# Spin-component lifetimes in a Vegard–Kaplan system

## Statement

A Vegard–Kaplan system is taken here to be the spin-forbidden electric-dipole emission from a ${}^3\Sigma_u^+$ state T of a homonuclear diatomic molecule to its ${}^1\Sigma_g^+$ ground state X. Let $\mathbf S$ be the electron spin, $\mathbf N$ the angular momentum apart from spin, and $\mathbf J=\mathbf N+\mathbf S$. The projection of $\mathbf J$ on the molecular axis is $\Omega$.

In Hund's case (b), $N$ is a good quantum number. Each $N\ge1$ has three levels: $F_1$ with $J=N+1$, $F_2$ with $J=N$, and $F_3$ with $J=N-1$. For $N=0$ there is the single level $F_1$ with $J=1$. Under the premises of the next section the following results hold.

**Selection rule.** The triplet has the components $\Omega=0^-$ and $\Omega=\pm1$. The $0^-$ component has no electric-dipole moment to X. The components $\Omega=\pm1$ radiate with a common rate $k_1$, which is independent of $J$.

**Rates in case (b).** The levels decay at the rates

$$
k(F_1)=\frac{J+1}{2J+1}\,k_1,\qquad k(F_2)=k_1,\qquad k(F_3)=\frac{J}{2J+1}\,k_1 . \tag{1}
$$

In each formula $J$ is the total angular momentum of the emitting level. The level $F_3$ with $J=0$ does not radiate.

**Lifetime ratio.** With $\tau=1/k$, the lifetimes at equal $J\ge1$ obey

$$
\frac{\tau(F_1)}{\tau(F_2)}=2-\frac1{J+1},\qquad \frac{\tau(F_3)}{\tau(F_2)}=2+\frac1J . \tag{2}
$$

Both ratios tend to 2:1 at high $J$.

**Mean rate.** For every $N$, the average over the spin components with the weights $2J+1$ is

$$
\bar k=\tfrac23\,k_1 . \tag{3}
$$

**Departure from case (b).** A splitting between $\Omega=0$ and $\Omega=\pm1$ transfers rate between $F_1$ and $F_3$. It leaves unchanged $k(F_2)$, the sum of the three rates at fixed $J$, and the limiting ratio 2:1.

## Premises and conventions

Angular momenta are in units of $\hbar$, and electromagnetic quantities are in SI units. The molecule-fixed $z$ axis is the internuclear axis. Since a $\Sigma$ state has no orbital angular momentum about this axis, $\Omega$ equals the spin projection $S_z$. Clebsch–Gordan coefficients $\langle j_1m_1;j_2m_2|jm\rangle$ and spin functions have Condon–Shortley phases. The spherical components of the electric dipole operator in the molecular frame are

$$
\mu_0=\mu_z,\qquad \mu_{\pm1}=\mp\frac{\mu_x\pm i\mu_y}{\sqrt2}.
$$

**Premise 1: decay channel.** The molecule is in field-free space, and its nuclear spins are uncoupled from all other motions. A level of one vibrational state of T decays by spontaneous electric-dipole emission to X and by no other route. The rate from a sublevel $i$ is Einstein's coefficient, summed over the final sublevels $f$:

$$
k=\sum_f\frac{\omega_{if}^3}{3\pi\varepsilon_0\hbar c^3}\,\bigl|\langle i|\boldsymbol\mu|f\rangle\bigr|^2 . \tag{4}
$$

**Premise 2: vibronic states.** The states $|\mathrm T,\Omega\rangle$ and $|\mathrm X,v''\rangle$, with $v''$ the lower vibrational quantum number, belong to the non-rotating molecule with the spin–orbit operator $H_{\rm SO}$ included. This Hamiltonian commutes with rotations about $z$, with reflections in planes containing $z$, and with inversion of the electrons. The spin–orbit coupling is treated as a perturbation, and the states keep the labels of their unperturbed parents.

**Premise 3: rotation.** Rotation mixes the three components of T with one another. It mixes in no other vibronic state and does not alter the vibrational functions. Within T the Hamiltonian is

$$
H=B\,\mathbf N^2+\gamma\,\mathbf N\cdot\mathbf S+\tfrac23\lambda\,(3S_z^2-2). \tag{5}
$$

Here $B$ is the rotational constant and $\gamma$ the spin–rotation constant, with $B-\gamma/2>0$. The last term places $\Omega=\pm1$ at the energy $2\lambda$ relative to $\Omega=0$. Case (b) means $\lambda=0$.

**Premise 4: frequencies.** In the factor $\omega_{if}^3$ of Eq. (4), all rotational lines of the band that ends in $v''$ are given the same angular frequency $\omega_{v''}$.

The rotational functions are

$$
|J\Omega M\rangle=\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J*}_{M\Omega}(\phi,\theta,\chi),
$$

where $D^J_{M\Omega}=e^{-iM\phi}d^J_{M\Omega}(\theta)e^{-i\Omega\chi}$ is Wigner's rotation matrix and $M$ is the projection of $\mathbf J$ on the laboratory axis. The case (a) basis of the triplet is $|\Omega;JM\rangle=|\mathrm T,\Omega\rangle|J\Omega M\rangle$, with $|\Omega|\le J$. The lower levels are $|\mathrm X,v''\rangle|J''0M''\rangle$.

## Proof

### Step 1. The component $\Omega=0^-$ has no transition moment

Let $\sigma$ be the reflection of the electrons in the $xz$ plane. It is the product of the inversion and a rotation by $\pi$ about $y$. Inversion does not act on spin, so $\sigma$ acts on the spin functions as $e^{-i\pi S_y}$:

$$
e^{-i\pi S_y}|S,\Omega\rangle=(-1)^{S-\Omega}|S,-\Omega\rangle .
$$

The spatial part of the reflection multiplies a $\Sigma^+$ state by $+1$. Taking $S=0$ for X and $S=1$ for T gives

$$
\sigma|\mathrm X\rangle=|\mathrm X\rangle,\qquad
\sigma|\mathrm T,0\rangle=-|\mathrm T,0\rangle,\qquad
\sigma|\mathrm T,\pm1\rangle=|\mathrm T,\mp1\rangle . \tag{6}
$$

The label $v''$ is suppressed where it plays no part. The ground state is thus $0^+$, and the $\Omega=0$ component of the triplet is $0^-$. Because $H_{\rm SO}$ commutes with $\sigma$, the perturbed states obey Eq. (6) in every order of the spin–orbit coupling.

The operator $\mu_q$ adds $q$ to the axial angular momentum, and X has $\Omega=0$. Axial symmetry therefore leaves three possible moments $m_\Omega$:

$$
\langle\mathrm T,\Omega|\mu_q|\mathrm X\rangle=\delta_{q\Omega}\,m_\Omega . \tag{7}
$$

The reflection reverses $\mu_y$ and preserves $\mu_x$ and $\mu_z$. Hence $\sigma\mu_0\sigma^{-1}=\mu_0$ and $\sigma\mu_{\pm1}\sigma^{-1}=-\mu_{\mp1}$. A matrix element is unchanged when the same unitary transformation is applied to the operator and to both states. With Eq. (6) this gives $m_0=-m_0$ and $m_{+1}=-m_{-1}$, so that

$$
m_0=0,\qquad m_{+1}=-m_{-1}\equiv\mu_\perp . \tag{8}
$$

Each band is governed by the single moment $\mu_\perp$, which is perpendicular to the axis.

### Step 2. Spin–orbit coupling supplies $\mu_\perp$

The dipole operator does not act on spin, so $\mu_\perp$ vanishes between the unperturbed triplet and singlet. In first-order perturbation theory, with no other state degenerate with T or X, each of the two acquires admixtures through $H_{\rm SO}$. Keeping the terms linear in $H_{\rm SO}$ gives

$$
\mu_\perp=\sum_n\frac{\langle \mathrm T,1|H_{\rm SO}|n\rangle\langle n|\mu_{+1}|\mathrm X\rangle}{E_{\rm T}-E_n}
+\sum_l\frac{\langle \mathrm T,1|\mu_{+1}|l\rangle\langle l|H_{\rm SO}|\mathrm X\rangle}{E_{\rm X}-E_l}. \tag{9}
$$

All states and energies in Eq. (9) are the unperturbed vibronic ones. The operator $\mu_{+1}$ conserves the spin and its projection, raises the orbital projection by one, and interchanges $g$ and $u$. The states $n$ reached from X are therefore ${}^1\Pi_u$ states. The states $l$ connected to T are ${}^3\Pi_g$ states with orbital projection $-1$ and spin projection $+1$. The remaining steps use Eq. (8) and hold for any value of the sums in Eq. (9).

### Step 3. The rate is $k_1$ times the weight of $|\Omega|=1$

Consider an upper level with $J\ge1$ and real, normalised coefficients $u_\Omega$:

$$
|\psi\rangle=\sum_{\Omega=-1}^{1}u_\Omega\,|\Omega;JM\rangle .
$$

The laboratory components of the dipole are $\mu^{\rm lab}_p=\sum_qD^{1*}_{pq}\,\mu_q$. By Eq. (7), the term $q=\Omega$ is the one that connects X with the component $\Omega$. The integral over the Euler angles follows from the Clebsch–Gordan series:

$$
\int D^{J}_{M\Omega}D^{1*}_{p\Omega}D^{J''*}_{M''0}\,\sin\theta\,d\phi\,d\theta\,d\chi
=\frac{8\pi^2}{2J+1}\langle J''M'';1p|JM\rangle\langle J''0;1\Omega|J\Omega\rangle .
$$

Multiplying by the normalisation factors of the two rotational functions gives

$$
\langle\psi|\mu_p^{\rm lab}|\mathrm X;J''M''\rangle=\langle J''M'';1p|JM\rangle\,A_{J''},
\qquad
A_{J''}=\sum_\Omega U_{J''\Omega}\,u_\Omega\,m_\Omega , \tag{10}
$$

where

$$
U_{J''\Omega}=\sqrt{\frac{2J''+1}{2J+1}}\;\langle J''0;1\Omega|J\Omega\rangle .
$$

Introduce the abbreviations

$$
\alpha=\sqrt{\frac{J+1}{2J+1}},\qquad \beta=\sqrt{\frac{J}{2J+1}},\qquad \alpha^2+\beta^2=1 .
$$

The Clebsch–Gordan coefficients for coupling with unit angular momentum then give these values of $U_{J''\Omega}$:

| Branch | $J''$ | $\Omega=+1$ | $\Omega=0$ | $\Omega=-1$ |
|---|---|---|---|---|
| R | $J-1$ | $\alpha/\sqrt2$ | $\beta$ | $\alpha/\sqrt2$ |
| Q | $J$ | $-1/\sqrt2$ | $0$ | $1/\sqrt2$ |
| P | $J+1$ | $\beta/\sqrt2$ | $-\alpha$ | $\beta/\sqrt2$ |

Define the symmetric and antisymmetric states and their coefficients in $|\psi\rangle$:

$$
|\pm\rangle=\frac{|{+1};JM\rangle\pm|{-1};JM\rangle}{\sqrt2},\qquad u_\pm=\frac{u_{+1}\pm u_{-1}}{\sqrt2}.
$$

Insert Eq. (8) in Eq. (10). The column $\Omega=0$ drops out, and the other two columns enter with opposite signs:

$$
A_{J-1}=\mu_\perp\alpha\,u_-,\qquad A_J=-\mu_\perp u_+,\qquad A_{J+1}=\mu_\perp\beta\,u_- . \tag{11}
$$

Equation (4) requires the squared modulus of Eq. (10), summed over $p$, $M''$, $J''$ and $v''$. The normalisation of the Clebsch–Gordan coefficients gives

$$
\sum_{p,M''}\langle J''M'';1p|JM\rangle^2=1 ,
$$

so the rate is independent of $M$. The dipole operator is symmetric under exchange of the two nuclei and does not act on their spins. Every lower level reached with a nonzero amplitude is therefore compatible with the nuclear-spin function of the upper level, and nuclear statistics removes no term from the sum.

By Premise 4 the frequency factor can be taken outside the sum over $J''$. From Eq. (11),

$$
\sum_{J''}|A_{J''}|^2=|\mu_\perp|^2\left[(\alpha^2+\beta^2)u_-^2+u_+^2\right]=|\mu_\perp|^2\left(u_+^2+u_-^2\right).
$$

By Premise 3 the coefficients $u_\pm$ are the same for all bands. The sum over $v''$ then yields

$$
k=k_1\left(u_+^2+u_-^2\right)=k_1\left(1-u_0^2\right),\qquad
k_1=\sum_{v''}\frac{\omega_{v''}^3\,|\mu_\perp(v'')|^2}{3\pi\varepsilon_0\hbar c^3}. \tag{12}
$$

A pure $\Omega=+1$ or $\Omega=-1$ state has $u_0=0$ and decays at the rate $k_1$, which contains no rotational quantum number. A pure $\Omega=0$ state has $k=0$. For $J=0$ the condition $|\Omega|\le J$ leaves the single basis state $\Omega=0$, whose amplitude vanishes by Eq. (8), so $k=0$ there as well. This proves the selection rule and reduces the lifetime problem to finding $u_0^2$ for each level.

### Step 4. The case (b) levels in the case (a) basis

Squaring $\mathbf J=\mathbf N+\mathbf S$ with $\mathbf S^2=2$ gives $\mathbf N\cdot\mathbf S=\tfrac12(x-\mathbf N^2-2)$, where $x=J(J+1)$. At fixed $J$, Eq. (5) therefore becomes

$$
H=B'\,\mathbf N^2+2\lambda S_z^2+\text{constant},\qquad B'=B-\gamma/2 . \tag{13}
$$

For $\lambda=0$ the eigenvectors of $H$ are those of $\mathbf N^2$, whatever the value of $\gamma$. In molecule-fixed components, with $J_\pm=J_x\pm iJ_y$ and $S_\pm=S_x\pm iS_y$,

$$
\mathbf N^2=(\mathbf J-\mathbf S)^2=\mathbf J^2+\mathbf S^2-2J_zS_z-\left(J_+S_-+J_-S_+\right).
$$

The components of $\mathbf S$ act on the spin function and obey the normal commutation rules. The molecule-fixed components of $\mathbf J$ act on the rotational function and obey the rules with reversed sign, so that $J_-$ raises $\Omega$:

$$
J_\mp|J\Omega M\rangle=\sqrt{x-\Omega(\Omega\pm1)}\;|J,\Omega\pm1,M\rangle,
$$

$$
S_\pm|\mathrm T,\Omega\rangle=\sqrt{2-\Omega(\Omega\pm1)}\;|\mathrm T,\Omega\pm1\rangle .
$$

The diagonal elements of $\mathbf N^2$ are $x+2-2\Omega^2$. The elements between $\Omega=0$ and $\Omega=\pm1$ are $-\sqrt x\,\sqrt2$. In the order $\Omega=+1,0,-1$,

$$
\mathbf N^2=\begin{pmatrix}x&-\sqrt{2x}&0\\-\sqrt{2x}&x+2&-\sqrt{2x}\\0&-\sqrt{2x}&x\end{pmatrix}. \tag{14}
$$

In the antisymmetric state $|-\rangle$ the two couplings to $\Omega=0$ cancel. It is an eigenvector with the eigenvalue $x=J(J+1)$, so it has $N=J$ and is the level $F_2$.

In the symmetric state $|+\rangle$ the couplings add. Writing $|0\rangle$ for $|0;JM\rangle$, the remaining block in the order $|0\rangle,|+\rangle$ is

$$
\begin{pmatrix}x+2&-2\sqrt x\\-2\sqrt x&x\end{pmatrix}. \tag{15}
$$

Its eigenvalues are $x+1\mp\sqrt{1+4x}$. Since $1+4x=(2J+1)^2$, they equal $(J-1)J$ and $(J+1)(J+2)$. These are the values of $N(N+1)$ for $N=J-1$, the level $F_1$, and for $N=J+1$, the level $F_3$.

For the lower eigenvalue the first row of Eq. (15) gives

$$
(2J+2)\,u_0=2\sqrt{J(J+1)}\;u_+ ,
$$

so that $u_0/u_+=\sqrt{J/(J+1)}=\beta/\alpha$. The vector of $F_3$ is orthogonal to this one. The normalised levels are

$$
|F_1\rangle=\beta|0\rangle+\alpha|+\rangle,\qquad
|F_2\rangle=|-\rangle,\qquad
|F_3\rangle=\alpha|0\rangle-\beta|+\rangle . \tag{16}
$$

For $J=0$ the single state $|0\rangle$ has $\mathbf N^2=2$. It is the level $F_3$ of $N=1$, in agreement with Eq. (16) at $\alpha=1$, $\beta=0$.

### Step 5. Rates and lifetime ratios

By Eq. (16), the weight $u_+^2+u_-^2$ is $\alpha^2$ for $F_1$, unity for $F_2$ and $\beta^2$ for $F_3$. Equation (12) then gives

$$
k(F_1)=\alpha^2k_1,\qquad k(F_2)=k_1,\qquad k(F_3)=\beta^2k_1 ,
$$

which is Eq. (1). The lifetime ratios are $1/\alpha^2=(2J+1)/(J+1)$ and $1/\beta^2=(2J+1)/J$, which is Eq. (2). As $J$ increases, $F_1$ and $F_3$ tend to equal mixtures of the radiating state $|+\rangle$ and the dark state $|0\rangle$. Their lifetimes approach $2/k_1$, that of $F_1$ from below and that of $F_3$ from above.

Equation (11) also divides each rate among the branches. The partial rates, in units of $k_1$, are:

| Upper level | R, $J''=J-1$ | Q, $J''=J$ | P, $J''=J+1$ |
|---|---|---|---|
| $F_1$ | $0$ | $(J+1)/(2J+1)$ | $0$ |
| $F_2$ | $(J+1)/(2J+1)$ | $0$ | $J/(2J+1)$ |
| $F_3$ | $0$ | $J/(2J+1)$ | $0$ |

Each band thus has four branches, and in each of them $J''=N\pm1$.

### Step 6. The mean rate

The three components of a given $N\ge1$ have different values of $J$. Their degeneracies $2J+1$ are $2N+3$, $2N+1$ and $2N-1$, with the sum $3(2N+1)$. Multiplying each rate of Eq. (1) by its degeneracy gives $(N+2)k_1$ for $F_1$, $(2N+1)k_1$ for $F_2$ and $(N-1)k_1$ for $F_3$. Hence

$$
\bar k=\frac{(N+2)+(2N+1)+(N-1)}{3(2N+1)}\,k_1=\frac{4N+2}{3(2N+1)}\,k_1=\tfrac23\,k_1 .
$$

For $N=0$ the single level $F_1$ has $J=1$, and Eq. (1) gives $2k_1/3$ directly. This proves Eq. (3).

Suppose that some process, without removing triplet molecules or changing their radiative rates, keeps the populations within each $N$ proportional to $2J+1$. Every $N$ then loses molecules at the rate $\bar k$ per molecule. The total population $n$ obeys $dn/dt=-\bar k\,n$ for any distribution over $N$, and it decays as a single exponential with the lifetime $3/(2k_1)$.

Suppose instead that the components of one $N$ start with these proportions and then decay independently. In the limit of high $N$ each holds one third of the molecules, and

$$
\frac{n(t)}{n(0)}=\tfrac13\,e^{-k_1t}+\tfrac23\,e^{-k_1t/2}. \tag{17}
$$

The initial decay rate is again $2k_1/3$. The mean survival time, which is the integral of Eq. (17) over $t$, is $1/(3k_1)+4/(3k_1)=5/(3k_1)$.

### Step 7. Nonzero $\lambda$

Equation (12) was derived for arbitrary coefficients $u_\Omega$, so it holds for any $\lambda$. The term $2\lambda S_z^2$ in Eq. (13) adds $2\lambda$ to the energies of $|+\rangle$ and $|-\rangle$ and has no off-diagonal elements. The state $|-\rangle$ remains an eigenvector, and $k(F_2)=k_1$.

Put $\rho=\lambda/B'$. For $J\ge1$, after removal of a multiple of the unit matrix, the block of $H$ in the order $|0\rangle,|+\rangle$ is $B'K$, with

$$
K=\begin{pmatrix}1-\rho&-2\sqrt x\\-2\sqrt x&-(1-\rho)\end{pmatrix},\qquad K^2=W^2\,\mathbb 1,\qquad W=\sqrt{(1-\rho)^2+4x}.
$$

The eigenvalues of $K$ are $\mp W$. They do not cross as $\rho$ varies, so the lower level keeps the name $F_1$ and the upper one the name $F_3$. The projectors on the two eigenvectors are $\tfrac12(\mathbb 1\mp K/W)$, and the weight $u_+^2$ is the second diagonal element of the projector. Equation (12) gives

$$
k(F_1)=\tfrac12(1+\eta)\,k_1,\qquad k(F_3)=\tfrac12(1-\eta)\,k_1,\qquad
\eta=\frac{1-\rho}{\sqrt{(1-\rho)^2+4J(J+1)}} . \tag{18}
$$

At $\rho=0$, $\eta=1/(2J+1)$ and Eq. (1) is recovered. For any $\rho$ the three rates at fixed $J\ge1$ add up to $2k_1$, so their mean at fixed $J$ is $2k_1/3$. Since $\eta\to0$ as $J\to\infty$, the limiting lifetime ratio remains 2:1. It is approached when $2\sqrt{J(J+1)}\gg|1-\rho|$.

## Numerical illustration: a model of P₂ $a\,{}^3\Sigma_u^+$

Consider the emission $a\,{}^3\Sigma_u^+\to X\,{}^1\Sigma_g^+$ of the phosphorus dimer. All parameters below are assumed round values, and the results are those of this model rather than of the real molecule.

The emission is placed in a single band at an assumed wavenumber $\tilde\nu$ of 18000 cm⁻¹, with $\omega=2\pi c\tilde\nu$. One ${}^1\Pi_u$ state is retained in Eq. (9). It lies an assumed 40000 cm⁻¹ above the triplet and is coupled to it by an assumed spin–orbit element of 100 cm⁻¹. Its moment $\langle n|\mu_{+1}|\mathrm X\rangle$ is assumed to be 1 D (debye).

The admixture coefficient has the magnitude 0.00250, so $|\mu_\perp|$ is 0.00250 D. Equation (12) gives a rate $k_1$ of 11.4 s⁻¹. Every $F_2$ level therefore has a lifetime of 87.5 ms.

For the rotational structure, assume that $B/hc$ is 0.25 cm⁻¹ and that $\gamma=0$. The table compares case (b), from Eq. (1), with the result of Eq. (18) for an assumed $\lambda/hc$ of −3 cm⁻¹, for which $\rho$ is -12. Lifetimes are in ms.

| $J$ | $\tau(F_1)$, $\lambda=0$ | $\tau(F_3)$, $\lambda=0$ | $\tau(F_1)$, $\lambda\ne0$ | $\tau(F_3)$, $\lambda\ne0$ |
|---|---|---|---|---|
| 1 | 131 | 262 | 88 | 7653 |
| 5 | 160 | 192 | 99 | 744 |
| 10 | 167 | 184 | 115 | 370 |
| 30 | 172 | 178 | 145 | 221 |
| 100 | 174 | 176 | 164 | 187 |

All four columns tend to $2/k_1$, which is 175 ms. The negative $\lambda$ raises the dark component above the radiating one and so increases its weight in the upper level $F_3$. At $J$ = 1 this weight is 0.989, against 2/3 in case (b), and the $F_3$ lifetime is longer by a factor of 29.2. At $J$ = 100 the ratios $\tau(F_1)/\tau(F_2)$ and $\tau(F_3)/\tau(F_2)$ for this $\lambda$ are 1.88 and 2.14.

The lifetimes of $F_1$ and $F_3$ close in on $2/k_1$ from opposite sides, and the splitting delays this approach to much higher $J$. The curves follow from Eqs. (1) and (18) with $J$ treated as continuous, for case (b) and for $\rho$ = -12, with $k_1$ fixed at 11.4 s⁻¹. At low $J$ the splitting leaves $F_3$ almost dark and brings $F_1$ close to the constant lifetime $1/k_1$ of $F_2$.

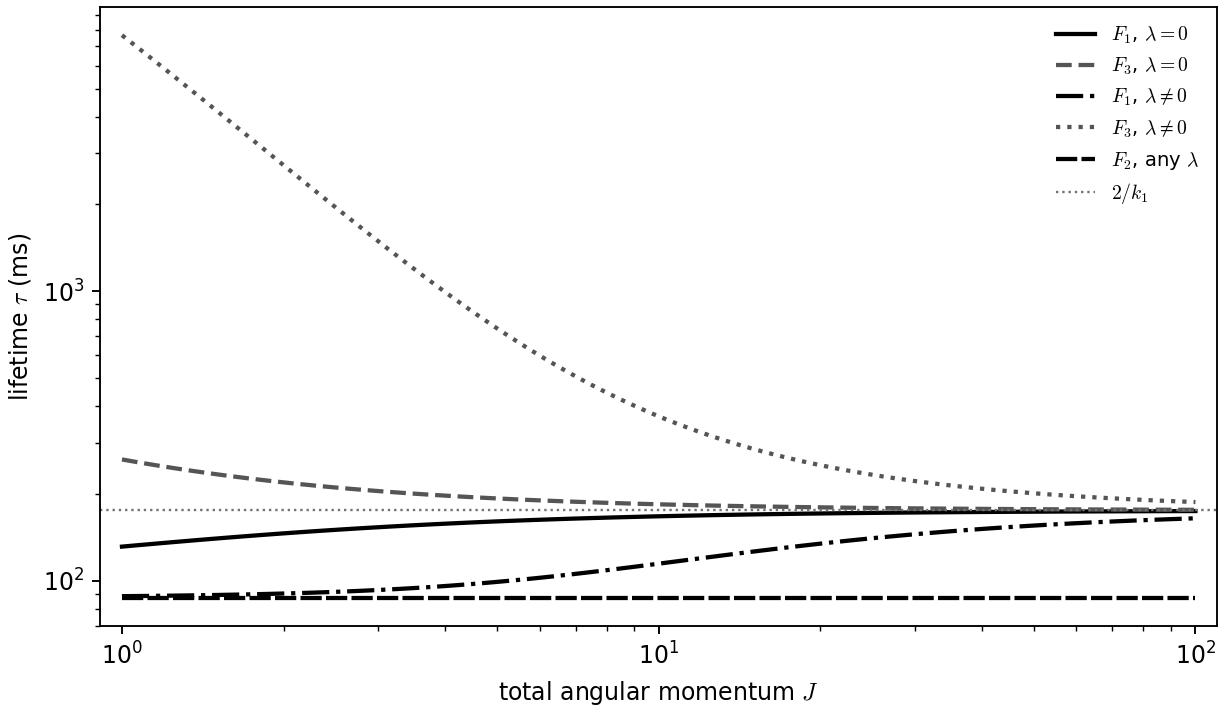

In case (b), the components $F_1$, $F_2$ and $F_3$ of $N$ = 10 decay at 5.96, 11.4 and 5.41 s⁻¹. Their degeneracy-weighted mean is 7.62 s⁻¹, equal to $2k_1/3$. A population kept in these statistical proportions decays with a lifetime of 131 ms.